\section*{Premises and conventions}

I remove a finite set of bound states from a one-dimensional Schr\"odinger operator and determine for which sets the new potential is free of poles. I work in dimensionless variables on the half-line $0<r<\infty$, with
\begin{equation}
H=-\partial^2+V(r),\qquad \partial=\frac{d}{dr},
\end{equation}
and a prime also denotes $d/dr$. The real potential obeys three premises.

\begin{itemize}
\item[(P1)] $V$ is analytic at every point of $(0,\infty)$.
\item[(P2)] $r^2V$ is analytic at $r=0$ and takes the value $l(l+1)$ there, with an integer $l\ge0$.
\item[(P3)] For $r\to\infty$, $V\sim-2Z/r+\sum_{j\ge2}\gamma_jr^{-j}$ with $Z>0$, an asymptotic series that may be differentiated term by term.
\end{itemize}

I call (P2) and (P3) together the end conditions with index $l$. By a bound state I mean a nonzero real square-integrable solution of $Hu=Eu$ with $u(0)=0$ and $E=-\kappa^2$, $\kappa>0$. The Frobenius exponents at the origin are $l+1$ and $-l$. Infinity is an irregular singular point, where one solution decays and an independent one grows. By the standard theory of such points, a bound state has the two forms
\begin{equation}\label{ends}
\begin{aligned}
u&=r^{l+1}(a_0+a_1r+\dots), & a_0&\ne0, & r&\to0,\\
u&\sim r^{Z/\kappa}e^{-\kappa r}(b_0+b_1/r+\dots), & b_0&\ne0, & r&\to\infty.
\end{aligned}
\end{equation}
The first series converges, and the second may be differentiated term by term. The first form fixes the solution up to a factor, so the levels are nondegenerate. By Sturm's oscillation theorem, with the attractive tail (P3), they form an infinite sequence $E_0<E_1<\dots<0$, and the eigenfunction $\psi_n$ has $n$ zeros in $(0,\infty)$, all simple. I take each $\psi_n$ positive near the origin and normalised by $\int_0^\infty\psi_n^2\,dr=1$.

The intermediate potentials of the construction may have poles. I therefore calculate with meromorphic functions, meaning quotients of functions analytic on $(0,\infty)$. Unless such a function vanishes identically, its zeros and poles are isolated, and an identity between such functions that holds on one interval holds throughout. For a meromorphic potential that obeys the end conditions with index $\lambda$, I call a meromorphic solution \emph{proper} if it has both forms \eqref{ends} with $\lambda$ in place of $l$. When the potential has no pole, the proper solutions are its bound states.

My convention for the Wronskian is
\begin{equation}
W[f_1,\dots,f_k]=\det\bigl(\partial^{\,i-1}f_j\bigr)_{i,j=1}^{k},
\end{equation}
so that $W[f,g]=fg'-f'g$; the empty Wronskian is $1$. If $f$ and $g$ solve the same Schr\"odinger equation at energies $E_f$ and $E_g$, the potential cancels from $fg''-f''g$, which leaves
\begin{equation}\label{wder}
W[f,g]'=(E_f-E_g)\,fg.
\end{equation}
The levels to be deleted have distinct indices $D=\{d_1,\dots,d_M\}$, listed in any order. I abbreviate
\begin{equation}
\epsilon_k=E_{d_k},\qquad W_k=W[\psi_{d_1},\dots,\psi_{d_k}],\qquad
P(E)=\prod_{k=1}^{M}(E-\epsilon_k),
\end{equation}
and write $W_D$ for $W_M$.

\section*{One Darboux step}

In this section $V$ is a meromorphic potential that obeys the end conditions with index $\lambda$, and $\theta$ is a proper solution at energy $\epsilon=-\eta^2$, $\eta>0$. Its logarithmic derivative $w=\theta'/\theta$ satisfies $w'+w^2=\theta''/\theta=V-\epsilon$. I define
\begin{equation}
A=\partial-w,\qquad A^\dagger=-\partial-w,
\end{equation}
where the dagger denotes the formal adjoint. Then $A\theta=0$ and $Au=W[\theta,u]/\theta$. Multiplying out the two products gives
\begin{equation}\label{fact}
\begin{aligned}
A^\dagger A&=-\partial^2+w^2+w'=H-\epsilon,\\
AA^\dagger&=-\partial^2+w^2-w'=\tilde H-\epsilon,
\end{aligned}
\end{equation}
where $\tilde H=-\partial^2+\tilde V$ and $\tilde V=V-2w'$. Grouping each of the triple products $AA^\dagger A$ and $A^\dagger AA^\dagger$ in its two ways, I obtain
\begin{equation}\label{inter}
AH=\tilde HA,\qquad A^\dagger\tilde H=HA^\dagger.
\end{equation}
Thus $A$ carries solutions of $H$ to solutions of $\tilde H$ at the same energy, and $A^\dagger$ carries them back. For any two functions $u$ and $v$, the terms in $w$ cancel in the combination
\begin{equation}\label{lagr}
(Au)\,v-u\,(A^\dagger v)=(uv)'.
\end{equation}

Next I follow the behaviour at the two ends. Near the origin $w$ equals $(\lambda+1)/r$ plus an analytic function. Hence $\tilde V-V$ equals $2(\lambda+1)/r^2$ plus an analytic function, and the coefficient of $r^{-2}$ in $\tilde V$ is $(\lambda+1)(\lambda+2)$. At infinity $w=-\eta+Z/(\eta r)+\dots$, so the series for $w'$ starts at order $r^{-2}$ and $Z$ is unchanged. Therefore $\tilde V$ obeys the end conditions with index $\lambda+1$.

Let $u$ be a proper solution of $H$ at $E=-\kappa^2\ne\epsilon$, with leading coefficient $a_0$ at the origin. The Wronskian $W[\theta,u]$ vanishes at $r=0$, and by \eqref{wder} its derivative is $(\epsilon-E)\theta u$, which starts at order $r^{2\lambda+2}$. I integrate from the origin and divide by $\theta$. At infinity I use $u'/u\to-\kappa$ and $w\to-\eta$. The results are
\begin{equation}\label{up}
\begin{aligned}
Au&=\frac{\epsilon-E}{2\lambda+3}\,a_0\,r^{\lambda+2}\,[1+O(r)], & r&\to0,\\
Au&=(\eta-\kappa)\,u\,[1+O(1/r)], & r&\to\infty.
\end{aligned}
\end{equation}
Neither coefficient vanishes, so $Au$ is a proper solution of $\tilde H$.

In the opposite direction, let $v$ be a proper solution of $\tilde H$ at any energy $E=-\kappa^2$, starting as $\tilde a_0r^{\lambda+2}$. Direct differentiation gives
\begin{equation}\label{down}
\begin{aligned}
A^\dagger v&=-(2\lambda+3)\,\tilde a_0\,r^{\lambda+1}\,[1+O(r)], & r&\to0,\\
A^\dagger v&=(\kappa+\eta)\,v\,[1+O(1/r)], & r&\to\infty.
\end{aligned}
\end{equation}
So $A^\dagger v$ is a proper solution of $H$, and this conclusion does not require $E\ne\epsilon$.

\section*{Iteration and Crum's formula}

I return to a potential obeying (P1)--(P3) and start from $H_0=H$, $V_0=V$ and the identity operator $L_0=1$. For $k=1,\dots,M$ I define
\begin{equation}\label{chain}
\begin{gathered}
\theta_k=L_{k-1}\psi_{d_k},\qquad w_k=\theta_k'/\theta_k,\qquad A_k=\partial-w_k,\\
L_k=A_kL_{k-1},\qquad V_k=V_{k-1}-2w_k',\qquad H_k=-\partial^2+V_k.
\end{gathered}
\end{equation}
The energy $\epsilon_k$ differs from $\epsilon_1,\dots,\epsilon_{k-1}$. Repeated use of \eqref{inter} and \eqref{up} therefore shows that $\theta_k$ is a proper solution of $H_{k-1}$ at energy $\epsilon_k$. In particular it does not vanish identically, so every step is defined, and $V_k$ obeys the end conditions with index $l+k$.

I claim that, for any function $u$,
\begin{equation}\label{Lk}
L_ku=\frac{W[\psi_{d_1},\dots,\psi_{d_k},u]}{W_k}.
\end{equation}
For $k=0$ both sides equal $u$. Suppose that the claim holds for $k-1$. Putting $u=\psi_{d_k}$ in it gives
\begin{equation}\label{seed}
\theta_k=\frac{W_k}{W_{k-1}},
\end{equation}
so $W_k$ does not vanish identically. Now $L_k=A_k\cdots A_1$ is a differential operator of order $k$ with leading coefficient $1$. It annihilates each $\psi_{d_j}$ with $j\le k$, because $L_j\psi_{d_j}=A_j\theta_j=0$.

The right side of \eqref{Lk} has the same two properties. Expansion of the determinant along its last column shows that it is of order $k$ with leading coefficient $W_k/W_k=1$, and for $u=\psi_{d_j}$ two columns coincide. The difference of the two operators thus has the form $\sum_{i=0}^{k-1}g_i(r)\,\partial^i$, with
\begin{equation}
\sum_{i=0}^{k-1}g_i(r)\,\partial^i\psi_{d_j}(r)=0,\qquad j=1,\dots,k.
\end{equation}
This is a homogeneous linear system for the $g_i$ with determinant $W_k$. The $g_i$ vanish wherever $W_k\ne0$, hence identically, and \eqref{Lk} follows.

By \eqref{seed} the product $\theta_1\cdots\theta_M$ telescopes to $W_D$, so $\sum_kw_k=W_D'/W_D$. Summing the changes of potential in \eqref{chain}, and writing $V_D$ and $H_D$ for $V_M$ and $H_M$, I arrive at Crum's formulas:
\begin{equation}\label{crum}
V_D=V-2\bigl(\ln|W_D|\bigr)'',\qquad
\phi_n=L_M\psi_n=\frac{W[\psi_{d_1},\dots,\psi_{d_M},\psi_n]}{W_D}.
\end{equation}
For $n\notin D$ the function $\phi_n$ is a proper solution of $H_D\phi_n=E_n\phi_n$, and for $n\in D$ it vanishes identically. A permutation of the $d_j$ multiplies both determinants by the same sign, so $V_D$ and $\phi_n$ do not depend on the order of deletion.

If $W_D$ has a zero of order $q$ at some $r_0>0$, then $W_D'/W_D$ equals $q/(r-r_0)$ plus a function analytic there, and
\begin{equation}\label{pole}
V_D=\frac{2q}{(r-r_0)^2}+\text{a function analytic at }r_0.
\end{equation}
Where $W_D\ne0$, the potential $V_D$ is analytic. I call $V_D$ nonsingular if it has no pole in the open interval $(0,\infty)$. By \eqref{pole} this is equivalent to $W_D$ having no zero there. A nonsingular $V_D$ obeys (P1)--(P3) with $l+M$ in place of $l$.

\section*{The norm}

I now suppose that $W_D$ has no zero, and I make no such supposition about $W_1,\dots,W_{M-1}$. For $n\notin D$ let $u_k=L_k\psi_n$, so that $u_0=\psi_n$ and $u_M=\phi_n$. By definition $A_ku_{k-1}=u_k$, and by \eqref{fact} $A_k^\dagger u_k=(E_n-\epsilon_k)u_{k-1}$. Identity \eqref{lagr} becomes
\begin{equation}
(u_{k-1}u_k)'=u_k^2-(E_n-\epsilon_k)\,u_{k-1}^2.
\end{equation}
I multiply this by $\alpha_k=\prod_{j>k}(E_n-\epsilon_j)$ and sum over $k$. Since $\alpha_k(E_n-\epsilon_k)=\alpha_{k-1}$, with $\alpha_M=1$ and $\alpha_0=P(E_n)$, the sum telescopes:
\begin{equation}\label{tele}
G'=\phi_n^2-P(E_n)\,\psi_n^2,\qquad G=\sum_{k=1}^{M}\alpha_k\,u_{k-1}u_k.
\end{equation}

The separate terms of $G$ may have poles at zeros of the intermediate Wronskians. A pole of $G$ itself, however, would produce a pole of one order higher in $G'$, whereas the right side of the equation for $G'$ is analytic on $(0,\infty)$. Hence $G$ has no pole, and I may integrate \eqref{tele} over the whole half-line. Every $u_k$ is proper, so $G$ tends to zero at both ends, and the integral of $\phi_n^2$ equals $P(E_n)$.

For two different surviving levels, I integrate \eqref{wder} with $f=\phi_m$ and $g=\phi_n$. Their Wronskian vanishes at both ends, so they are orthogonal. Together these results read
\begin{equation}\label{norm}
\int_0^\infty\phi_m\phi_n\,dr=\delta_{mn}\prod_{j=1}^{M}\bigl(E_n-E_{d_j}\bigr),\qquad m,n\notin D.
\end{equation}

\section*{The levels of the new operator}

Still supposing that $W_D$ has no zero, I show that $H_D$ has no bound states besides the $\phi_n$. Let $\chi$ be a bound state of $H_D$ at energy $E$. I descend the chain by setting $v_M=\chi$ and $v_{k-1}=A_k^\dagger v_k$. By \eqref{inter} and \eqref{down}, each $v_k$ is a proper solution of $H_k$ at energy $E$. The last one, $v_0$, solves a linear equation whose coefficients are analytic on $(0,\infty)$, so it has no pole. It is therefore a bound state of $H$, and $E=E_n$ for some $n$.

It remains to exclude $n\in D$. By \eqref{fact}, $A_kv_{k-1}=(E-\epsilon_k)v_k$, and \eqref{lagr} gives
\begin{equation}
(v_{k-1}v_k)'=(E-\epsilon_k)\,v_k^2-v_{k-1}^2.
\end{equation}
With the weights $\beta_k=\prod_{j<k}(E-\epsilon_j)$ the sum telescopes again:
\begin{equation}
\Bigl(\sum_{k=1}^{M}\beta_k\,v_{k-1}v_k\Bigr)'=P(E)\,\chi^2-v_0^2.
\end{equation}
The right side is analytic, so the sum in parentheses has no pole, and it vanishes at both ends. Integration yields
\begin{equation}
P(E)\int_0^\infty\chi^2\,dr=\int_0^\infty v_0^2\,dr>0.
\end{equation}
Thus $P(E)\ne0$, which means $n\notin D$. Since the levels of $H_D$ are nondegenerate, $\chi$ is a multiple of $\phi_n$. The bound-state spectrum of a nonsingular $H_D$ is therefore $\{E_n:n\notin D\}$.

\section*{The deletion condition: necessity}

The Krein--Adler condition on the set $D$ is
\begin{equation}\label{KA}
p(m)=\prod_{j=1}^{M}(m-d_j)\ge0\qquad\text{for every integer }m\ge0.
\end{equation}
Suppose that $V_D$ is nonsingular. For $m\notin D$ the function $\phi_m$ is real and not identically zero, so \eqref{norm} requires $P(E_m)>0$. The levels increase with their index, so each factor $E_m-E_{d_j}$ has the sign of $m-d_j$, and $p(m)>0$. For $m\in D$ one factor vanishes and $p(m)=0$. This proves that \eqref{KA} is necessary.

For the converse I need the structure of the sets that obey \eqref{KA}. If $m\notin D$, the number of negative factors in $p(m)$ is the number of elements of $D$ above $m$, and the condition says that this number is even. I split $D$ into maximal runs of consecutive integers. A run that does not begin at $0$ has a nonnegative integer outside $D$ just below it and another just above it. The counts for these two integers differ by the length of the run, which must therefore be even. Conversely, if all such runs have even length, the count above any $m\notin D$ is a sum of even numbers. So \eqref{KA} is equivalent to
\begin{equation}\label{blocks}
D=\{0,1,\dots,s-1\}\cup\{k_1,k_1+1\}\cup\dots\cup\{k_t,k_t+1\},
\end{equation}
a disjoint union in which the initial run or the pairs may be absent.

\section*{The deletion condition: sufficiency}

I first show that, for any potential obeying (P1)--(P3), the Wronskian of two consecutive bound states has no zero. Let $u=\psi_j$ and $v=\psi_{j+1}$, both positive near the origin, and let $\Omega=W[u,v]$. By \eqref{wder} and \eqref{ends},
\begin{equation}\label{omega}
\Omega'=-(E_{j+1}-E_j)\,uv,\qquad \Omega(0)=\Omega(\infty)=0.
\end{equation}

The zeros $z_1<\dots<z_j$ of $u$ cut the half-line into $j+1$ open intervals. Suppose that $v$ had no zero in one of them, $(a,b)$. Changing signs for this argument if necessary, I may take $u$ and $v$ positive there, and \eqref{omega} then gives $\Omega(b)<\Omega(a)$. But at an endpoint that is a zero of $u$ I have $\Omega=-u'v$, with $u'(a)>0$ and $u'(b)<0$, while $\Omega$ vanishes at an endpoint that is $0$ or $\infty$. In all cases $\Omega(a)\le0\le\Omega(b)$, a contradiction. Each interval thus contains a zero of $v$. As $v$ has $j+1$ zeros $y_i$ in all, they interlace with those of $u$:
\begin{equation}
0<y_1<z_1<y_2<\dots<z_j<y_{j+1}.
\end{equation}

By \eqref{omega} these points make up the set of stationary points of $\Omega$ in $(0,\infty)$. At $y_i$ the sign of $u$ is $(-1)^{i-1}$ and that of $v'$ is $(-1)^i$, so $\Omega=uv'<0$. At $z_i$ both $u'$ and $v$ have the sign $(-1)^i$, so $\Omega=-u'v<0$. Between neighbouring stationary points $\Omega$ is strictly monotonic and hence stays negative. On the two outer intervals it runs monotonically between a negative value and the limit zero. Therefore $\Omega<0$ on all of $(0,\infty)$.

Now let $D$ have the form \eqref{blocks}. I build it up from the empty set, adding first the levels $0,1,\dots,s-1$ one at a time and then the pairs. Let $C$ be the set reached at some stage, and suppose that $W_C$ has no zero, which is true for the empty set. Then $V_C$ obeys (P1)--(P3), and by the section on the levels its bound states are the functions $\phi_n^C$, $n\notin C$, given by \eqref{crum} for the set $C$. The oscillation theorem and the result on consecutive states both apply to $H_C$.

If $C=\{0,\dots,k-1\}$ and the next level is $k$, then $\phi_k^C$ is the ground state of $H_C$ and has no zero. By \eqref{seed},
\begin{equation}
W_{C\cup\{k\}}=W_C\,\phi_k^C,
\end{equation}
which has no zero either. If the next addition is a pair $\{k,k+1\}$, the two seeds in \eqref{chain} are $\phi_k^C$ and $W[\phi_k^C,\phi_{k+1}^C]/\phi_k^C$. Using \eqref{seed} twice, I get
\begin{equation}
W_{C\cup\{k,k+1\}}=W_C\,W[\phi_k^C,\phi_{k+1}^C].
\end{equation}
No level of $H_C$ lies between $E_k$ and $E_{k+1}$, so the last factor is a Wronskian of consecutive bound states and has no zero. By induction $W_D$ has no zero, and \eqref{KA} is sufficient.

I have thus proved the following under (P1)--(P3). The potential $V_D$ of \eqref{crum} is nonsingular on $(0,\infty)$ if and only if \eqref{KA} holds. In that case its bound states are the $\phi_n$ with $n\notin D$, at the unchanged energies $E_n$ and with the squared norms \eqref{norm}, and the index at the origin rises from $l$ to $l+M$.

\section*{The Coulomb problem with its lowest levels removed}

I take a nonrelativistic, spinless electron of mass $m_e$ bound to a fixed point nucleus of charge number $Z$. Lengths are measured in Bohr radii $a_B$ and energies in $\hbar^2/(2m_ea_B^2)$. The reduced radial function, which is $r$ times the radial wave function, sees the potential
\begin{equation}
V=\frac{l(l+1)}{r^2}-\frac{2Z}{r},
\end{equation}
which obeys (P1)--(P3). With $N=n+l+1$ and $\rho=2Zr/N$, the levels and normalised eigenfunctions are
\begin{equation}\label{coul}
E_n=-\frac{Z^2}{N^2},\qquad
\psi_n^{(l)}=\sqrt{\frac{Z\,n!}{N^2\,(n+2l+1)!}}\;\rho^{l+1}e^{-\rho/2}\,\mathcal L_n^{2l+1}(\rho),
\end{equation}
where the Laguerre polynomials follow the convention $\mathcal L_n^a(0)=\binom{n+a}{n}$.

The set $D=\{0,\dots,M-1\}$ has the form \eqref{blocks}. Deleting in ascending order, I use the ground state of $H_{k-1}$ as the seed at step $k$. If $V_{k-1}$ is the Coulomb potential with angular momentum $l+k-1$, then \eqref{coul} gives
\begin{equation}
\theta_k\propto r^{l+k}e^{-Zr/(l+k)},\qquad w_k=\frac{l+k}{r}-\frac{Z}{l+k}.
\end{equation}
Hence $V_k=V_{k-1}+2(l+k)/r^2$, the Coulomb potential with angular momentum $l+k$, and the induction continues. Multiplying the seeds, I find
\begin{equation}
\begin{gathered}
W_D\propto r^{M(2l+M+1)/2}\exp\Bigl(-Zr\sum_{k=1}^{M}\frac1{l+k}\Bigr),\\
V_D=\frac{(l+M)(l+M+1)}{r^2}-\frac{2Z}{r}.
\end{gathered}
\end{equation}

For $n\ge M$ each factor of the squared norm is
\begin{equation}
E_n-E_{k-1}=\frac{Z^2}{(l+k)^2}-\frac{Z^2}{N^2}=\frac{Z^2(n+1-k)(n+2l+1+k)}{N^2(l+k)^2},
\end{equation}
and the product over $k=1,\dots,M$ is
\begin{equation}\label{Pc}
P(E_n)=\Bigl(\frac ZN\Bigr)^{2M}\Bigl[\frac{l!}{(l+M)!}\Bigr]^2\frac{n!}{(n-M)!}\,\frac{(n+2l+M+1)!}{(n+2l+1)!}.
\end{equation}
By \eqref{up}, each step reverses the sign of the leading coefficient at the origin, since $\epsilon_k<E_n$. Nondegeneracy and \eqref{norm} then fix the transformed function completely:
\begin{equation}\label{shift}
\phi_n=(-1)^M\sqrt{P(E_n)}\;\psi_{n-M}^{(l+M)}.
\end{equation}

For $l=0$ I can check \eqref{KA} directly on the three lowest states. With $x=Zr$, the Wronskians of \eqref{coul}, taken with respect to $r$, are
\begin{equation}\label{three}
\begin{aligned}
W[\psi_0,\psi_1]&=-2^{-3/2}Z^2x^3e^{-3x/2},\\
W[\psi_1,\psi_2]&=-2^{-3/2}3^{-11/2}Z^2x^3(2x^2-10x+15)\,e^{-5x/6},\\
W[\psi_0,\psi_2]&=2^{4}\,3^{-11/2}Z^2x^3(x-6)\,e^{-4x/3}.
\end{aligned}
\end{equation}
The first has no zero for $x>0$. Neither has the second, because its quadratic factor equals $2(x-5/2)^2+5/2$. Both sets obey \eqref{KA}. The set $\{0,2\}$ has $p(1)=-1$, and its Wronskian has a simple zero at $x=6$, where by \eqref{pole} the potential has a double pole.

Compared with the original Coulomb potential for $l=0$, the three potentials $V_D$ that follow from \eqref{three} all gain a repulsive core, but only the one that violates \eqref{KA} diverges at a positive radius. The figure shows $V_D/Z^2$ against $x$, a form that does not depend on $Z$, with the curve for $\{0,2\}$ cut off at the height $5$ around its pole at $x=6$. The set $\{0,1\}$ gives the smooth Coulomb potential with angular momentum $2$, and $\{1,2\}$ gives a deep but finite well near $x=5/2$, where the quadratic factor of its Wronskian is smallest.

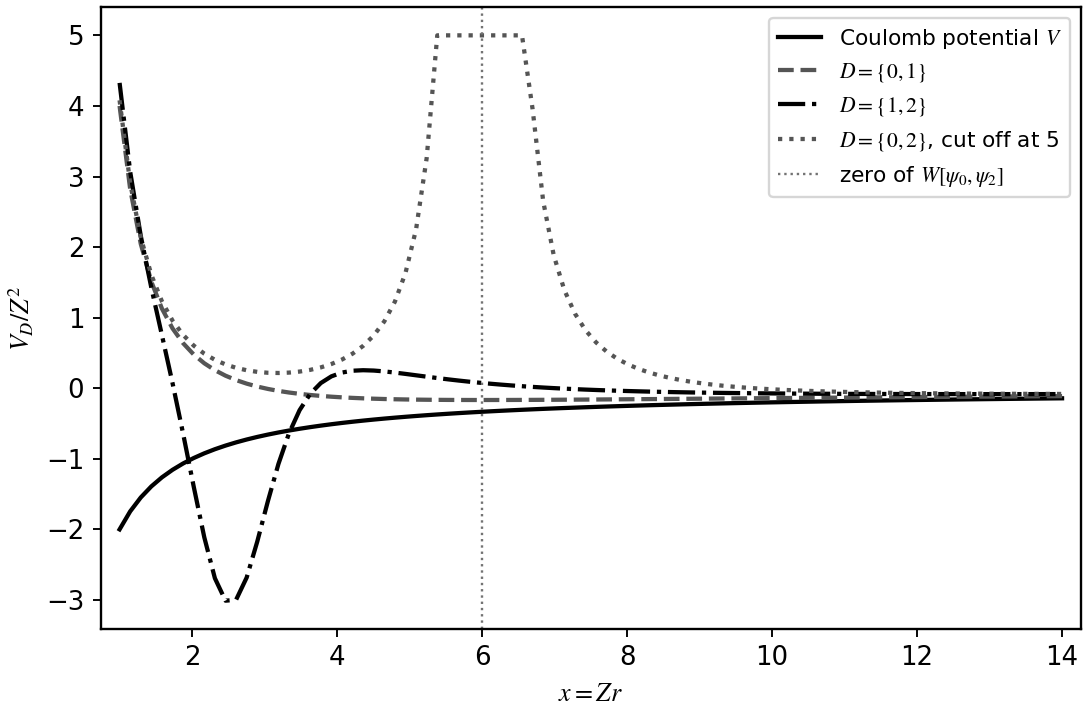

\section*{Numerical illustration}

I take $Z=3$, $l=0$ and $D=\{0,1\}$. This deletes the $1s$ level at $-122.5$~eV and the $2s$ level at $-30.61$~eV, and leaves $V_D=6/r^2-2Z/r$. The $3s$ function, which has two nodes, is carried by \eqref{crum} into
\begin{equation}
\phi_2=4\cdot3^{-13/2}\,Z^{5/2}x^3e^{-x/3}.
\end{equation}
This is the nodeless $3d$ function multiplied by $\sqrt{P(E_2)}$, as \eqref{shift} requires, with $P(E_2)=10Z^4/81$.

For the three lowest surviving levels I form the ratio of determinants in \eqref{crum} from the functions \eqref{coul}, and integrate its square numerically from $r=0.001$ to $r=80$. The table sets these integrals beside the products \eqref{Pc}, both in the dimensionless units used above.

\begin{center}
\begin{tabular}{ccccc}
\hline
$n$ & states & $E_n$ (eV) & $\int\phi_n^2\,dr$ & $(E_n-E_0)(E_n-E_1)$\\
\hline
2 & $3s\to3d$ & $-13.61$ & 10.0000 & 10.0000\\
3 & $4s\to4d$ & $-7.653$ & 14.2383 & 14.2383\\
4 & $5s\to5d$ & $-4.898$ & 16.3296 & 16.3296\\
\hline
\end{tabular}
\end{center}

The last two columns agree, in accordance with \eqref{norm}. The ground level of the new operator lies at $-13.61$~eV, and its normalised eigenfunction is $\phi_2$ divided by 3.162.